# The unclamped electro-optic tensor: a wrong derivation and its repair

An electric field changes the refractive index of a piezoelectric crystal both directly and through the strain it causes. The first derivation below is **wrong**: it puts the piezoelectric stress tensor $e$ where the strain tensor $d$ belongs.

## Premises and conventions

We use SI units, linear response and constant temperature, and sum over repeated Cartesian indices. The strain $S$ involves no rotation, and the stress $T$ is positive in tension. The ions in each cell are taken to follow the drive instantly, so all coefficients are relaxed-ion values.

In a field $E$, the electric enthalpy per volume is

$$H=\tfrac12 c_{mnab}S_{mn}S_{ab}-e_{kmn}E_kS_{mn}-\tfrac12\varepsilon^S_{kl}E_kE_l ,$$

where $c$ is the positive-definite stiffness at fixed field and $\varepsilon^S$ the permittivity at fixed strain. The stress is

$$T_{mn}=\frac{\partial H}{\partial S_{mn}}=c_{mnab}S_{ab}-e_{kmn}E_k . \tag{1}$$

Let $\eta$ be the inverse of the relative permittivity at the optical frequency. To first order,

$$\Delta\eta_{ij}=r^S_{ijk}E_k+p_{ijmn}S_{mn} . \tag{2}$$

Here $r^S$ is the clamped (fixed-strain) electro-optic tensor and $p$ the elasto-optic tensor at fixed field. We want the unclamped, or free, tensor $r^T$, defined by $\Delta\eta_{ij}=r^T_{ijk}E_k$ at zero stress.

## The model modulator

The setting is a modulator of the LiNbO₃ kind, represented by a model crystal with assumed constants. All results belong to the model, not to LiNbO₃.

The crystal is uniaxial and polar along $x_3$, with $x_1$ and $x_2$ equivalent. Neither $E_3$ nor the normal strains couple to shear or to off-diagonal elements of $\eta$. Index pairs 11, 22, 33 are shortened to 1, 2, 3, so that $r_{33}=r_{333}$, $p_{31}=p_{3311}$ and $e_{31}=e_{311}$.

| Quantity | Assumed value |
|---|---|
| Index $n$ for polarization along $x_3$ | 2.2 |
| $r^S_{33}$ | 30 pm/V |
| $p_{31}$, $p_{33}$ | 0.2, 0.1 |
| $e_{31}$, $e_{33}$ | 0.3, 1.5 C/m² |
| $c_{11}$, $c_{12}$, $c_{13}$, $c_{33}$ | 200, 50, 70, 240 GPa |
| Density $\rho$ | 5000 kg/m³ |

The device is a bar with length $L$ = 10 mm along $x_1$, width $w$ = 0.2 mm along $x_2$ and electrode gap $g$ = 0.1 mm along $x_3$. Its field $E_3=V/g$ is uniform. Light of vacuum wavelength $\lambda$ = 1550 nm travels along $x_1$, polarized along $x_3$.

Differentiating $\eta_{33}=n^{-2}$ gives $\Delta\eta_{33}=-2\Delta n/n^3$, so

$$\Delta n=-\tfrac12 n^3r_{33}E_3 .$$

We define the half-wave voltage by the index-induced phase of one pass, $2\pi|\Delta n|L/\lambda=\pi$, with $L$ held fixed and the field taken as constant during the transit:

$$V_\pi=\frac{\lambda g}{n^3|r_{33}|L} . \tag{3}$$

## The wrong attempt

**Step 1 (wrong).** Take the piezoelectric tensor in $H$ as the strain per unit field:

$$S_{mn}=e_{kmn}E_k . \tag{W1}$$

**Step 2.** Insert this into (2):

$$r^T_{ijk}=r^S_{ijk}+p_{ijmn}e_{kmn} . \tag{W2}$$

**Step 3.** For the bar, the extra term is $2p_{31}e_{31}+p_{33}e_{33}$. Its SI value is 0.270, which the attempt reads as m/V and adds to $r^S_{33}$.

**Wrong answer.** Equation (3) gives a low-frequency half-wave voltage of 5.39 nV. At 1 GHz the attempt treats the bar as clamped by its inertia, drops the extra term and finds 48.52 V.

## The symptom

A drive that falls from tens of volts to nanovolts calls for a check, and (W2) fails three.

1. **Units.** Since $p$ is dimensionless, $pe$ is in C/m², whereas $r$ is in m/V, which equals C/N. The two terms differ by a unit of stress and cannot be added.
2. **Stiffness.** If $c$ grows without bound at fixed $e$, the crystal cannot deform and $r^T$ must approach $r^S$. Equation (W2) contains no $c$.
3. **Boundary condition.** A free crystal must have $T=0$. Putting the strain of the attempt into (1) leaves a stress $T_3$ that is 2.68 × 10¹¹ times the magnitude of the stress in the fully clamped crystal.

## The faulty line

The fault is (W1). Setting $S=0$ in (1) gives $T_{mn}=-e_{kmn}E_k$, so $e$ measures the **stress in a clamped crystal**. The strain of a free crystal also depends on how stiffly the lattice resists that stress.

Because 1 m/V equals 1 C/m² divided by 1 Pa, reading $e$ as m/V silently gives the crystal a stiffness of 1 Pa along each axis, with no coupling between axes.

## The mended derivation

### Zero stress

Set $T=0$ in (1) and multiply by the compliance $s=c^{-1}$:

$$S_{mn}=d_{kmn}E_k,\qquad d_{kmn}=s_{mnab}\,e_{kab} . \tag{4}$$

The piezoelectric strain tensor $d$ is in m/V. Inserting (4) into (2) gives

$$\boxed{r^T_{ijk}=r^S_{ijk}+p_{ijmn}\,d_{kmn}} \tag{5}$$

Ionic motion is counted once: the part driven by the field at fixed strain is in $r^S$, and the part driven by strain at fixed field is in $p$. Equation (5) has consistent units, tends to $r^S$ for a rigid crystal and satisfies $T=0$ by construction.

For the bar, $S_1=S_2=d_{31}E_3$ and $S_3=d_{33}E_3$. The conditions $T_1=T_3=0$ read

$$(c_{11}+c_{12})d_{31}+c_{13}d_{33}=e_{31},\qquad 2c_{13}d_{31}+c_{33}d_{33}=e_{33}.$$

With $D=(c_{11}+c_{12})c_{33}-2c_{13}^2$, the solution is

$$d_{31}=\frac{c_{33}e_{31}-c_{13}e_{33}}{D},\qquad d_{33}=\frac{(c_{11}+c_{12})e_{33}-2c_{13}e_{31}}{D}.$$

The model has $d_{31}$ = −0.657 pm/V and $d_{33}$ = 6.63 pm/V. Although $e_{31}$ is positive, $d_{31}$ is negative because $c_{13}e_{33}>c_{33}e_{31}$: the sideways contraction that accompanies the axial stretch outweighs the direct sideways push.

The piezoelectric part is $2p_{31}d_{31}+p_{33}d_{33}$ = 0.400 pm/V. Hence $r^T_{33}$ = 30.40 pm/V and $V_\pi$ = 47.88 V.

### Above the acoustic resonances

To include inertia, adopt an undamped three-mode model in which the bar deforms by uniform normal strains alone. The displacement measured from its center is $(S_1x_1,S_2x_2,S_3x_3)$. The mean of $x^2$ across a side of length $a$ is $a^2/12$, so the kinetic energy per volume is

$$\tfrac12\dot{\mathbf S}^{\mathsf T}M\dot{\mathbf S},\qquad M=\frac{\rho}{12}\,\mathrm{diag}(L^2,w^2,g^2),$$

with $\mathbf S=(S_1,S_2,S_3)^{\mathsf T}$. Let $C$ be the $3\times3$ stiffness matrix for normal strains, $\mathbf e=(e_{31},e_{31},e_{33})^{\mathsf T}$ and $\mathbf p=(p_{31},p_{31},p_{33})^{\mathsf T}$. With $H$ as the potential, Lagrange's equations are $M\ddot{\mathbf S}+C\mathbf S=\mathbf eE_3$. Solving at angular frequency $\omega$ and using (2) gives

$$r_{33}(\omega)=r^S_{33}+\mathbf p^{\mathsf T}(C-\omega^2M)^{-1}\mathbf e . \tag{6}$$

At $\omega=0$ this is (5). The resonances solve $\det(C-\omega^2M)=0$ and lie at 0.326, 16.3 and 38.7 MHz.

Far above the highest one, the extra term of this model approaches $-\mathbf p^{\mathsf T}M^{-1}\mathbf e/\omega^2$, which tends to zero. At 1 GHz, (6) gives an extra term of −0.0010 pm/V, less than one percent of the static term in magnitude. The half-wave voltage is then 48.52 V.

## The size of the error

The table includes a shortcut that repairs the units by replacing $d$ with $e/c_{33}$. Both wrong rows drop the extra term at 1 GHz.

| Treatment | Static extra term (pm/V) | Low-frequency $V_\pi$ (V) | $V_\pi$ at 1 GHz (V) |
|---|---|---|---|
| Wrong: $e$ read as $d$ | 2.70 × 10¹¹ | 5.39 × 10⁻⁹ | 48.52 |
| Wrong: $e/c_{33}$ used as $d$ | 1.12 | 46.77 | 48.52 |
| Mended: (5) and (6) | 0.400 | 47.88 | 48.52 |

In SI numbers, the slip inflates the piezoelectric part by a factor of 6.74 × 10¹¹ and makes the low-frequency half-wave voltage too small by a factor of 8.88 × 10⁹.

The shortcut passes the unit check but gives the lateral strain the wrong sign. It overstates the piezoelectric part by a factor of 2.81, and predicts a rise in $V_\pi$ from low frequency to 1 GHz of 1.75 V instead of 0.641 V.

All three rows agree at 1 GHz to better than one part in a thousand, so a check at that frequency does not reveal the slip. Substituting the strain into (1) and requiring zero stress rejects both wrong rows.

The plot below shows the magnitude of the extra term $r_{33}(\omega)-r^S_{33}$ from (6) against the drive frequency $f=\omega/2\pi$, for the same bar and model constants. At low frequency the curve settles on the mended value of 0.400 pm/V, well below the shortcut's 1.12 pm/V, and the peaks mark the three resonances, where the undamped model diverges. Above the highest one the term falls as $1/f^2$, which is why treatments that simply drop it at 1 GHz give nearly the right $V_\pi$ there.

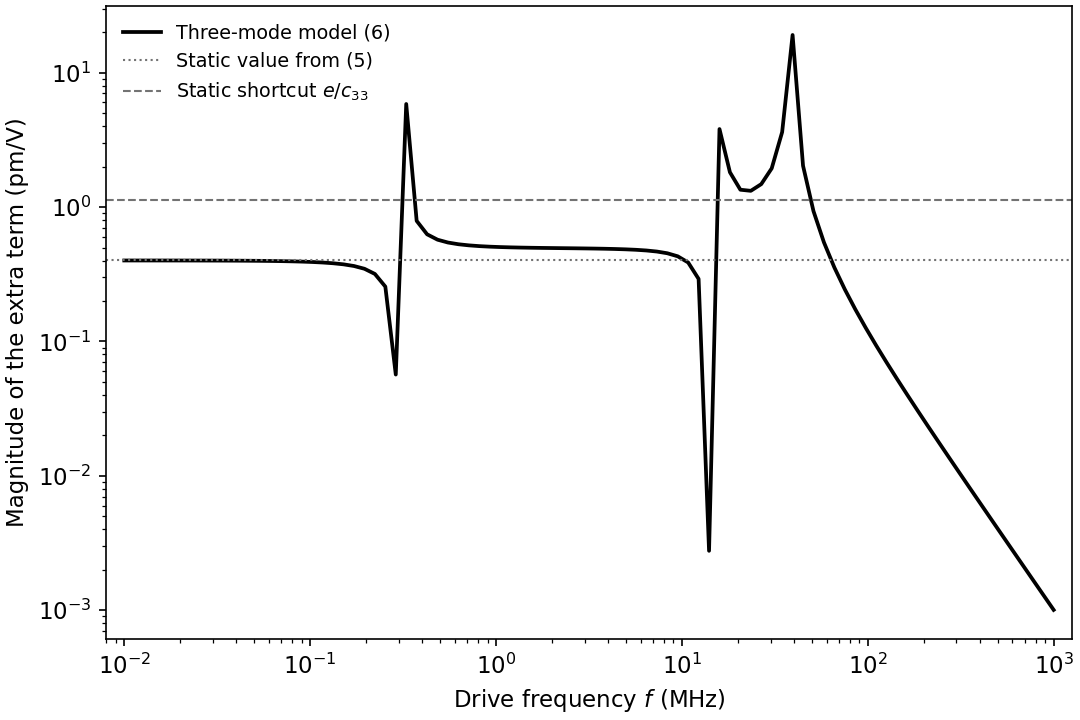

